Master plots and the position of the z(α) maximum

Premises and notation

An amorphous memory-oxide film is annealed and converts to a second solid phase. It serves here as a model system. Let α be the converted fraction, running from 0 to 1, and let the temperature T(t) be uniform in the film. The rate law is

dα/dt = A exp(−E/k_BT) f(α),

with constant prefactor A and constant activation energy E per particle. If E is quoted per mole, k_B is replaced by the gas constant R. Put x = E/(k_BT), which varies in time with T. A prime on f, g or z denotes d/dα, and ln is the natural logarithm.

The conversion starts from α = 0 at the initial time. The function f is positive and differentiable for 0 < α < 1, and the integral

g(α) = ∫₀^α da/f(a)

is finite for each α < 1. Where f(0) = 0, the constant α = 0 also solves the rate law; the solution meant here is the one that leaves zero at the initial time.

The generalised time is

θ(t) = ∫ exp[−E/k_BT(t′)] dt′,

taken from the initial time to t. It has the unit of time. The master function is z(α) = f(α) g(α).

Six candidate laws are compared. Write ℓ = −ln(1 − α).

F1, first order: f = 1 − α, g = ℓ.
A_n, Avrami law with n > 0: f = n(1 − α)ℓ^(1−1/n), g = ℓ^(1/n).
R2, contracting cylinder: f = 2(1 − α)^(1/2), g = 1 − (1 − α)^(1/2).
R3, contracting sphere: f = 3(1 − α)^(2/3), g = 1 − (1 − α)^(1/3).
D2, diffusion in a cylinder: f = 1/ℓ, g = α + (1 − α) ln(1 − α).
D3, diffusion in a sphere in Jander's form: f = (3/2)(1 − α)^(2/3)/[1 − (1 − α)^(1/3)], g = [1 − (1 − α)^(1/3)]².

F1 is A_n with n = 1.

The result has three parts. For any heating programme, g(α) = Aθ. The function z has its maximum where f′g = −1. For a programme T = βt that starts at T = 0 with constant β > 0, the rate dα/dt has its maximum where −f′g = xπ(x), with x taken at the peak temperature. The function π(x) is defined by

θ = (T/β) e^(−x) π(x),

and xπ(x) = 1 − 2/x to first order in 1/x.

First derivation: separation of variables and differentiation in α

Step 1. The generalised time. Divide the rate law by f(α) and integrate from the initial time to t. The left side becomes ∫₀^α da/f(a), which is g(α). The right side is Aθ. Hence

g(α) = Aθ.

The temperature programme enters through θ alone.

Step 2. The maximum of z. Since g′ = 1/f, the product rule gives

z′ = f′g + fg′ = 1 + f′g.

Define M(α) = −f′g, so that z′ = 1 − M. If M increases with α, starts below 1 and later exceeds 1, then z rises up to the point M = 1 and falls beyond it. That point is the single maximum of z.

Step 3. M for the six laws.

For A_n, 1 − α = e^(−ℓ) and dℓ/dα = e^ℓ. Differentiating f = n e^(−ℓ) ℓ^(1−1/n) gives

f′ = (n − 1)ℓ^(−1/n) − nℓ^(1−1/n).

Multiplication by −g = −ℓ^(1/n) gives

M = nℓ − n + 1.

This equals 1 at ℓ = 1 for every n > 0. The maximum is therefore at α = 1 − 1/e = 0.632, and F1 is included as n = 1.

For R2, put u = (1 − α)^(1/2). Then f′ = −1/u and g = 1 − u, so M = 1/u − 1. The condition M = 1 gives u = 1/2 and α = 1 − u² = 0.750.

For R3, put v = (1 − α)^(1/3). Then f′ = −2/v and g = 1 − v, so M = 2/v − 2. The condition M = 1 gives v = 2/3 and α = 1 − v³ = 0.704.

For D3, use the same v, with dv/dα = −1/(3v²). From f = (3/2)v²/(1 − v) one finds

df/dv = (3/2)v(2 − v)/(1 − v)²,
f′ = −(2 − v)/[2v(1 − v)²].

With g = (1 − v)² this gives M = 1/v − 1/2. The condition M = 1 again gives v = 2/3, and α = 0.704.

For D2, f′ = −e^ℓ/ℓ² and g = 1 − (1 + ℓ)e^(−ℓ). Hence

M = (e^ℓ − 1 − ℓ)/ℓ².

The condition M = 1 is e^ℓ = 1 + ℓ + ℓ². Its positive root is ℓ = 1.793, and α = 1 − e^(−ℓ) = 0.834.

Each M increases with α. For A_n this follows from n > 0. For R2, R3 and D3 it follows because u and v fall as α rises. For D2 the power series of M is 1/2 + ℓ/6 + …, and all its coefficients are positive. At α = 0 the values of M are 1 − n for A_n, 0 for R2 and R3, and 1/2 for D2 and D3. All lie below 1. As α → 1, each M grows without bound. Step 2 therefore applies to all six laws.

Step 4. The rate peak under linear heating. Let r = dα/dt = A e^(−x) f. Since T = βt, dx/dt = −xβ/T. Therefore

d ln r/dt = xβ/T + A e^(−x) f′.

Multiply by Tπ(x)/β. The first term becomes xπ(x). In the second term, (T/β)e^(−x)π(x) is θ, and Aθ is g. This leaves

[Tπ(x)/β] d ln r/dt = xπ(x) + f′g = xπ(x) − M(α).

At the peak the left side vanishes, so −f′g = xπ(x).

Step 5. The size of xπ(x). In θ = (1/β)∫₀^T exp(−E/k_BT′) dT′, substitute y = E/(k_BT′). Then

θ = [E/(k_Bβ)] ∫ₓ^∞ e^(−y) y^(−2) dy.

Comparison with the definition of π, using E/k_B = xT, gives

π(x) = x e^x ∫ₓ^∞ e^(−y) y^(−2) dy.

With y = x + s,

xπ(x) = ∫₀^∞ e^(−s) (1 + s/x)^(−2) ds.

The factor (1 + s/x)^(−2) lies below 1 for s > 0, increases with x and tends to 1 as x → ∞. Hence xπ(x) has the same three properties. Two integrations by parts give

xπ(x) = 1 − 2/x + (6/x²) ∫₀^∞ e^(−s) (1 + s/x)^(−4) ds.

The last integral lies between 0 and 1. Thus

1 − 2/x < xπ(x) < 1 − 2/x + 6/x².

Step 6. Uniqueness and order of the two positions. During heating x falls, so xπ(x) falls, while M(α) rises. At the start xπ(x) tends to 1 and M is below 1. Near completion M exceeds 1 and xπ(x) does not. The difference xπ(x) − M therefore changes sign once, from positive to negative, and the rate has a single maximum. At that maximum M = xπ(x) < 1, whereas M = 1 at the maximum of z. Since M increases, the rate peak lies at a smaller conversion than the maximum of z.

Second derivation: one universal curve on a logarithmic clock

Step 1. A change of clock. Let Φ(τ) be the solution of dΦ/dτ = f(Φ) that leaves zero at τ = 0, where τ is a pure number. Try α(t) = Φ(Aθ(t)). The chain rule gives

dα/dt = Φ′(Aθ) A dθ/dt = f(α) A exp(−E/k_BT),

which is the rate law. Here a prime on Φ denotes d/dτ. Any programme thus runs through the same curve Φ, with Aθ as its clock. Because f > 0, Φ increases and has an inverse. The inverse has derivative 1/f and vanishes at α = 0, so it is g, and g(α) = Aθ.

Step 2. The meaning of z. On the curve, f = Φ′ and g = τ. Therefore

z = τΦ′(τ) = dα/d ln τ = dα/d ln θ.

The master function is the slope of conversion against the logarithm of generalised time. Its maximum is the inflection point of that curve. One more derivative, with Φ″ = f′(Φ)Φ′, gives

dz/d ln τ = τΦ′ + τ²Φ″ = z(1 + τf′).

At the inflection τf′ = −1, which is f′g = −1.

Step 3. Inflection points from the curves themselves.

For F1, Φ = 1 − e^(−τ) and z = τe^(−τ). The derivative (1 − τ)e^(−τ) changes sign at τ = 1, where α = 1 − 1/e.

For A_n, Φ = 1 − exp(−τⁿ). This is the F1 curve with ln τ replaced by n ln τ. A uniform change of scale along the horizontal axis leaves the height of an inflection point unchanged. All Avrami laws therefore share α = 1 − 1/e, and their z is n times that of F1 at equal α.

For R2, Φ = 1 − (1 − τ)² up to τ = 1, and z = 2τ(1 − τ). The maximum is at τ = 1/2, where α = 3/4.

For R3, Φ = 1 − (1 − τ)³ up to τ = 1, and z = 3τ(1 − τ)². Its derivative is 3(1 − τ)(1 − 3τ), which changes sign from positive to negative at τ = 1/3. There α = 1 − (2/3)³.

For D3, Φ = 1 − (1 − τ^(1/2))³. This is the R3 curve with ln τ replaced by (1/2) ln τ. Its inflection is at the same α, and its z is half that of R3 at equal α.

For D2, describe the curve by the parameter ℓ:

α = 1 − e^(−ℓ), τ = 1 − (1 + ℓ)e^(−ℓ).

Since dα/dℓ = e^(−ℓ) and dτ/dℓ = ℓe^(−ℓ), the slope is z = τ (dα/dℓ)/(dτ/dℓ) = τ/ℓ. Its derivative with respect to ℓ has the sign of

N(ℓ) = ℓ²e^(−ℓ) − τ.

Now dN/dℓ = ℓ(1 − ℓ)e^(−ℓ). Thus N rises from N(0) = 0 up to ℓ = 1 and then falls towards −1. It has one positive zero, where it changes from positive to negative. Setting N = 0 and multiplying by e^ℓ gives e^ℓ = 1 + ℓ + ℓ², so α = 0.834.

Step 4. The rate peak as a competition of two slopes. For T = βt define the temperature

w = θ/(dθ/dT) = βθe^x.

Then d ln θ/dt = β/w, and

r = (dα/d ln θ)(d ln θ/dt) = βz/w.

At an interior maximum of r the logarithmic derivatives of z and w with respect to T are equal. By Step 2, d ln z/dT = (1 + f′g)/w. The condition becomes

1 + f′g = dw/dT.

From w = βθe^x, with βdθ/dT = e^(−x) and dx/dT = −x/T,

dw/dT = 1 − xw/T.

Hence −f′g = xw/T. Since the definition of π is the same as w = Tπ(x), the peak condition is −f′g = xπ(x).

Step 5. Bounds from the differential equation. Put ε = 1/x = k_BT/E and try

w₁ = (E/k_B)(ε² − 2ε³).

Its derivative is dw₁/dT = 2ε − 6ε², while 1 − xw₁/T = 2ε. The difference D = w − w₁ thus obeys

dD/dT + xD/T = 6ε².

Multiplication by e^(−x) turns the left side into d(e^(−x)D)/dT. The quantity e^(−x)D vanishes at T = 0 and has a positive derivative, so D > 0. Next try

w₂ = (E/k_B)(ε² − 2ε³ + 6ε⁴).

Now dw₂/dT = 2ε − 6ε² + 24ε³, while 1 − xw₂/T = 2ε − 6ε². The difference w₂ − w obeys the same equation with the positive source 24ε³, so w < w₂. Since xw/T = w/[(E/k_B)ε²], the two inequalities read

1 − 2/x < xπ(x) < 1 − 2/x + 6/x².

Constructing and reading the plots

Let α(t) and T(t) be given together with E. Then z follows from

z = θ e^x dα/dt,

because e^x dα/dt = Af and θ = g/A. The prefactor cancels. As z depends on α alone, runs with different programmes that obey the same rate law fall on one curve. Division by z(1/2) gives the normalised master plot z(α)/z(1/2).

This normalisation removes constant factors. The normalised plots of all A_n coincide over the whole range of α, and so do those of R3 and D3. Neither the position of the maximum nor the shape of the plot can separate members of these groups. The relation g = Aθ can. For A_n it reads ln ℓ = n ln θ + n ln A, so a plot of ln ℓ against ln θ is a straight line of slope n.

The six laws give only four distinct curves, whose maxima become higher and move to larger conversion in the order A_n, R3 and D3, R2, D2. Plotted is the normalised master function z(α)/z(1/2) against α, with F1 included in the curve for A_n, which holds for every n > 0. All curves meet at α = 1/2, where the normalisation sets them to 1.

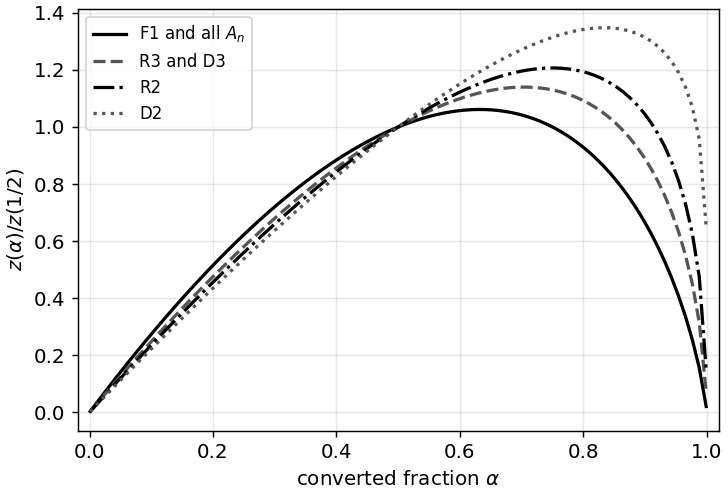

The table lists the conversion α_z at the maximum of z, the height z(α_z)/z(1/2) of the normalised plot, and the conversion α_p at the rate peak under linear heating. The last column takes an assumed value x = 30 at the peak, for which xπ(x) = 0.9392. It follows from M(α_p) = xπ(x).

Law | α_z | z(α_z)/z(1/2) | α_p
F1 | 0.632 | 1.06 | 0.609
A_n, n = 3 | 0.632 | 1.06 | 0.625
R2 | 0.750 | 1.21 | 0.734
R3 | 0.704 | 1.14 | 0.685
D3 | 0.704 | 1.14 | 0.665
D2 | 0.834 | 1.35 | 0.808

For A_n the peak condition has the closed form

α_p = 1 − exp[−1 + (1 − xπ(x))/n].

At fixed x, the rate peak moves towards the maximum of z as n grows.

A complete case uses an Avrami film with assumed parameters E = 2.0 eV, A = 10¹³ s⁻¹, n = 3 and β = 0.5 K/s. Setting the temperature derivative of the rate to zero gives a peak at 690.7 K, where x = 33.60. There xπ(x) = 0.9452, between the bounds 0.9405 and 0.9458. The conversion at the rate peak is 0.6253, compared with 0.6321 at the maximum of z.

What each route assumes

Both routes assume one rate law with constant A and E, a function f of α alone, a uniform temperature and a start at α = 0. The relation g = Aθ and the condition f′g = −1 place no further restriction on the programme beyond a finite θ. The run must reach the conversion α_z for the maximum to appear in the data. The condition with xπ(x) further assumes constant β and a start at T = 0.

The first route needs f and g as functions of α, with f differentiable and g finite. It does not need the conversion as an explicit function of time. Its proof that each maximum is single rests on the monotonic rise of M, which was shown for the six laws. Another f requires its own check. For example, f = 1/(2α) gives g = α² and z = α/2, which has no interior maximum.

The second route needs f > 0 so that the universal curve has an inverse, and it needs that curve either explicitly or in parametric form. In return it shows why laws whose g are powers of one another share α_z. Its peak condition is a necessary one for an interior maximum; the proof that the maximum is single was given in the first route.

The second route also treats a linear programme that starts at a temperature T₀ > 0. The equation dw/dT = 1 − xw/T is unchanged, w starts from zero at T₀, and the peak condition remains −f′g = xw/T. The function π(x) then no longer equals w/T, because the part of θ accumulated below T₀ is missing. In the film above, with an assumed T₀ = 300 K, that part is a fraction 1.9 × 10⁻²⁰ of the θ reached at the calculated peak.